DOPANT DIFFUSION BUDGET AT FIXED OXIDE THICKNESS
A two-step oxide above a two-cell dopant

A steam oxide of thickness X grows on bare silicon at constant temperature T and takes a time t. Below it, dopant atoms spread with diffusivity D. The product θ = D t, an area, is the diffusion budget. Raising T shortens t but raises D. Which effect wins?

The model has one oxide slab with two steps in series, and two cells of silicon that exchange dopant. Work with a pen, and answer each "Predict" before you read on.

Conventions: k is Boltzmann's constant and β = 1/(kT). An activation energy E enters a rate as exp(−Eβ), with a prefactor independent of T. Pressure p means steam pressure.

1. THE OXIDE: TWO STEPS IN SERIES

Let x be the oxide thickness during growth. Oxidant has concentration C at the outer side of the oxide and c at the silicon interface. It crosses the oxide with diffusivity G and reacts at the interface with velocity s. In the quasi-steady state both steps carry the same flux:

  G (C − c)/x = s c

Predict: what is c when the oxide is very thin, and what is it when the oxide is very thick?

Solving for c gives

  c = C/(1 + s x/G)

So c tends to C as x → 0, where reaction sets the flux, and to zero as x → ∞, where transport sets it. If a unit volume of oxide takes up N oxidant molecules, then

  dx/dt = s c/N = (C/N) / (1/s + x/G)

Separate the variables and integrate from x = 0 at t = 0 to x = X:

  t = (N/C) [X/s + X²/(2G)]

With A = 2G/s and B = 2GC/N this becomes

  t = (X² + A X)/B = X²/B + X/(B/A)   (1)

This is the Deal–Grove law for an initially bare surface. B is the parabolic rate constant, and B/A = sC/N is the linear one.

Now take C proportional to p and independent of T, and let G and s depend on T alone. Write E_B for the activation energy of G and E_L for that of s. Then B carries E_B, and B/A carries E_L. Both are proportional to p, while A = 2G/s does not depend on p.

2. THE DOPANT: TWO CELLS

Two neighbouring silicon cells of width w hold dopant concentrations n₁ and n₂. They lie deeper than the silicon consumed by growth, and their outer walls are closed. D depends on T alone, so neither pressure nor growth rate alters it. The flux between the cells is D(n₁ − n₂)/w, hence

  dn₁/dt = −(D/w²)(n₁ − n₂)
  dn₂/dt = +(D/w²)(n₁ − n₂)

Predict: at what rate does the difference n₁ − n₂ decay?

Subtract the equations. The difference decays at the rate 2D/w², because one cell loses what the other gains. The sum stays constant. If all dopant starts in cell 1, the fraction found in cell 2 after the oxidation is

  f = ½ [1 − exp(−2θ/w²)],  θ = D t   (2)

Time and diffusivity enter through their product. Since df/dθ = exp(−2θ/w²)/w² is positive, a larger budget means more dopant transferred.

A chain of more cells obeys dn/dt = (D/w²) K n, where n is the list of concentrations and K is a constant matrix. Its solution is n(t) = exp(θK/w²) n(0). More cells change K and refine the profile, but the budget that enters is still θ. The two-cell model therefore keeps the quantity we need.

3. JOIN THE TWO PARTS

Multiply (1) by D:

  θ = D (X² + A X)/B = θ_L + θ_B   (3)
  θ_L = D X/(B/A)
  θ_B = D X²/B

Let E_D be the activation energy of D.

Predict: how does each part of θ depend on temperature at fixed X and p?

A rate in the numerator contributes its energy, and a rate in the denominator subtracts it:

  θ_L ∝ exp[−(E_D − E_L)β]
  θ_B ∝ exp[−(E_D − E_B)β]

The ratio θ_B/θ_L is X/A. For X ≪ A the first part dominates, which is the thin-oxide law. For X ≫ A the second dominates, which is the thick-oxide law. Because A depends on T, each inequality must hold throughout the temperature interval in which its law is used.

Between these limits, differentiate the sum:

  −dθ/dβ = (E_D − E_L) θ_L + (E_D − E_B) θ_B

Divide by θ, and use θ_L/θ = A/(A + X) and θ_B/θ = X/(A + X):

  −d ln θ/dβ = E_D − E_g
  E_g = (A E_L + X E_B)/(A + X)   (4)

E_g is the growth energy at this thickness and temperature. It is the average of E_L and E_B, weighted by the shares of growth time that the two terms of (1) take. Since dβ/dT = −1/(kT²),

  d ln θ/dT = (E_D − E_g)/(kT²)   (5)

A small rise in T increases the budget when E_D > E_g and reduces it when E_D < E_g. If E_D exceeds both E_L and E_B, it exceeds every weighted average of them, and the budget rises with T at every thickness.

4. NUMBERS: ONE TEMPERATURE, TWO PRESSURES

Take X = 200 nm at 900 °C, which is 1173.15 K, and steam at 1 atm or 10 atm. The dopant stands for boron in silicon. All material parameters below are assumed, so the results belong to the model.

Assumed at 900 °C:
  A = 500 nm
  B = 50 nm²/s at 1 atm
  D = 0.1 nm²/s

Assumed energies and cell width:
  E_L = 2.0 eV
  E_B = 0.8 eV
  E_D = 3.5 eV
  w = 20 nm

Predict: the pressure rises by a factor of 10. By what factor does the budget fall? Does the transferred fraction f fall by the same factor?

Equations (1) to (3) give

  At 1 atm:
    t = 2800 s
    θ = 280 nm²
    f = 0.377

  At 10 atm:
    t = 280 s
    θ = 28 nm²
    f = 0.0653

The budget falls by the pressure ratio, because B is proportional to p while A and D stay fixed. The fraction falls by a factor of 5.77, which is smaller. The reason is in (2): f bends downward as θ grows, since the cells approach equal filling. The budget and the resulting profile change are linked, but they are not proportional.

5. NUMBERS: A HOTTER FURNACE

Keep the pressure and thickness, and raise the temperature from 900 °C to 950 °C.

Predict: growth is faster at the higher temperature. Does the budget fall?

First find the growth energy at 900 °C from (4):

  E_g = 1.66 eV

Here E_D is larger, so the budget must rise. Compare the energies that govern the three cases:

  thin-oxide law: E_D − E_L = 1.50 eV
  this oxide at 900 °C: E_D − E_g = 1.84 eV
  thick-oxide law: E_D − E_B = 2.70 eV

For the finite temperature step, no approximation to (3) is needed. Let q be the new β minus the old β. The two parts of the budget are multiplied by

  R_L = exp[−(E_D − E_L) q]
  R_B = exp[−(E_D − E_B) q]

With A taken at the starting temperature, the whole budget is multiplied by

  R = (A R_L + X R_B)/(A + X)

The values are

  R_L = 1.83, the thin-oxide law
  R = 2.16, the two-step model
  R_B = 2.98, the thick-oxide law

The model's factor lies between the two limiting laws, as a weighted average must. At 1 atm the growth time drops from 2800 s to 1470 s, yet the budget climbs from 280 nm² to 605 nm². The shorter time does not make up for the faster dopant.

6. SPEND THE PRESSURE ON A COOLER FURNACE

Pressure can shorten the run at 900 °C. It can also hold the run time at its 1 atm value while the furnace is cooled.

Predict: at 10 atm, which choice leaves the smaller budget?

Write q for the cooler β minus the β at 900 °C. Equal run times require

  [X² exp(E_B q) + A X exp(E_L q)]/(X² + A X) = p₂/p₁

where A belongs to 900 °C, p₁ is 1 atm and p₂ is 10 atm. The left side equals 1 at q = 0 and grows without bound as q rises, so there is one positive solution. It corresponds to 766 °C. With the time unchanged, the budget is the 1 atm budget at 900 °C multiplied by exp(−E_D q):

  short run at 900 °C: θ = 28 nm²
  cooler run of unchanged length: θ = 3.19 nm²

The cooler run has the smaller budget although it lasts longer. This is (5) read backwards: at fixed pressure and thickness, cooling reduces θ when E_D exceeds the growth energy.

7. CHECK YOURSELF: WHICH GROWTH ENERGY?

Replace the dopant by a hypothetical one with an assumed activation energy E_X = 1.5 eV, which lies between E_B and E_L. Keep the oxide and its thickness.

Predict: does the budget rise or fall as T increases?

It does both. The part θ_L now falls with T, while θ_B rises. Each part is an exponential in β with positive curvature, so their sum has a single minimum. There E_X = E_g, and (4) gives

  A(T)/X = (E_X − E_B)/(E_L − E_X)

From A = 2G/s, A(T) is its value A₀ at 900 °C multiplied by exp[(E_L − E_B)(β − β₀)], where β₀ is β at 900 °C. Hence

  β = β₀ + ln{X(E_X − E_B)/[A₀(E_L − E_X)]}/(E_L − E_B)

The minimum lies at 960 °C. Below it, heating reduces the budget. Above it, heating increases the budget. Comparing E_X with E_L alone, or with E_B alone, would miss this reversal. The comparison that decides the sign is with E_g at the actual thickness and temperature.

The budget θ of this hypothetical dopant, divided by its value at 900 °C, is plotted on a logarithmic scale against temperature, together with its parts θ_L and θ_B, at fixed pressure and X = 200 nm. θ_L falls and θ_B rises over the whole range, and their sum passes through a shallow minimum at 960 °C.

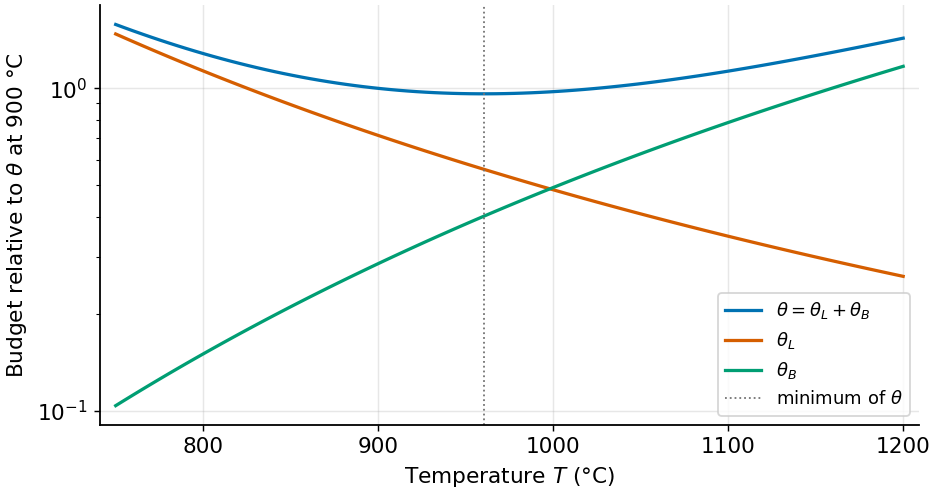

8. THE RESULT IN ONE PLACE

For isothermal growth from bare silicon, under the premises of sections 1 and 2:

  θ = D (X² + A X)/B
  θ ∝ exp[−(E_D − E_L)/(kT)] for X ≪ A
  θ ∝ exp[−(E_D − E_B)/(kT)] for X ≫ A
  d ln θ/dT = (E_D − E_g)/(kT²) at any X > 0
  θ ∝ 1/p at fixed T and X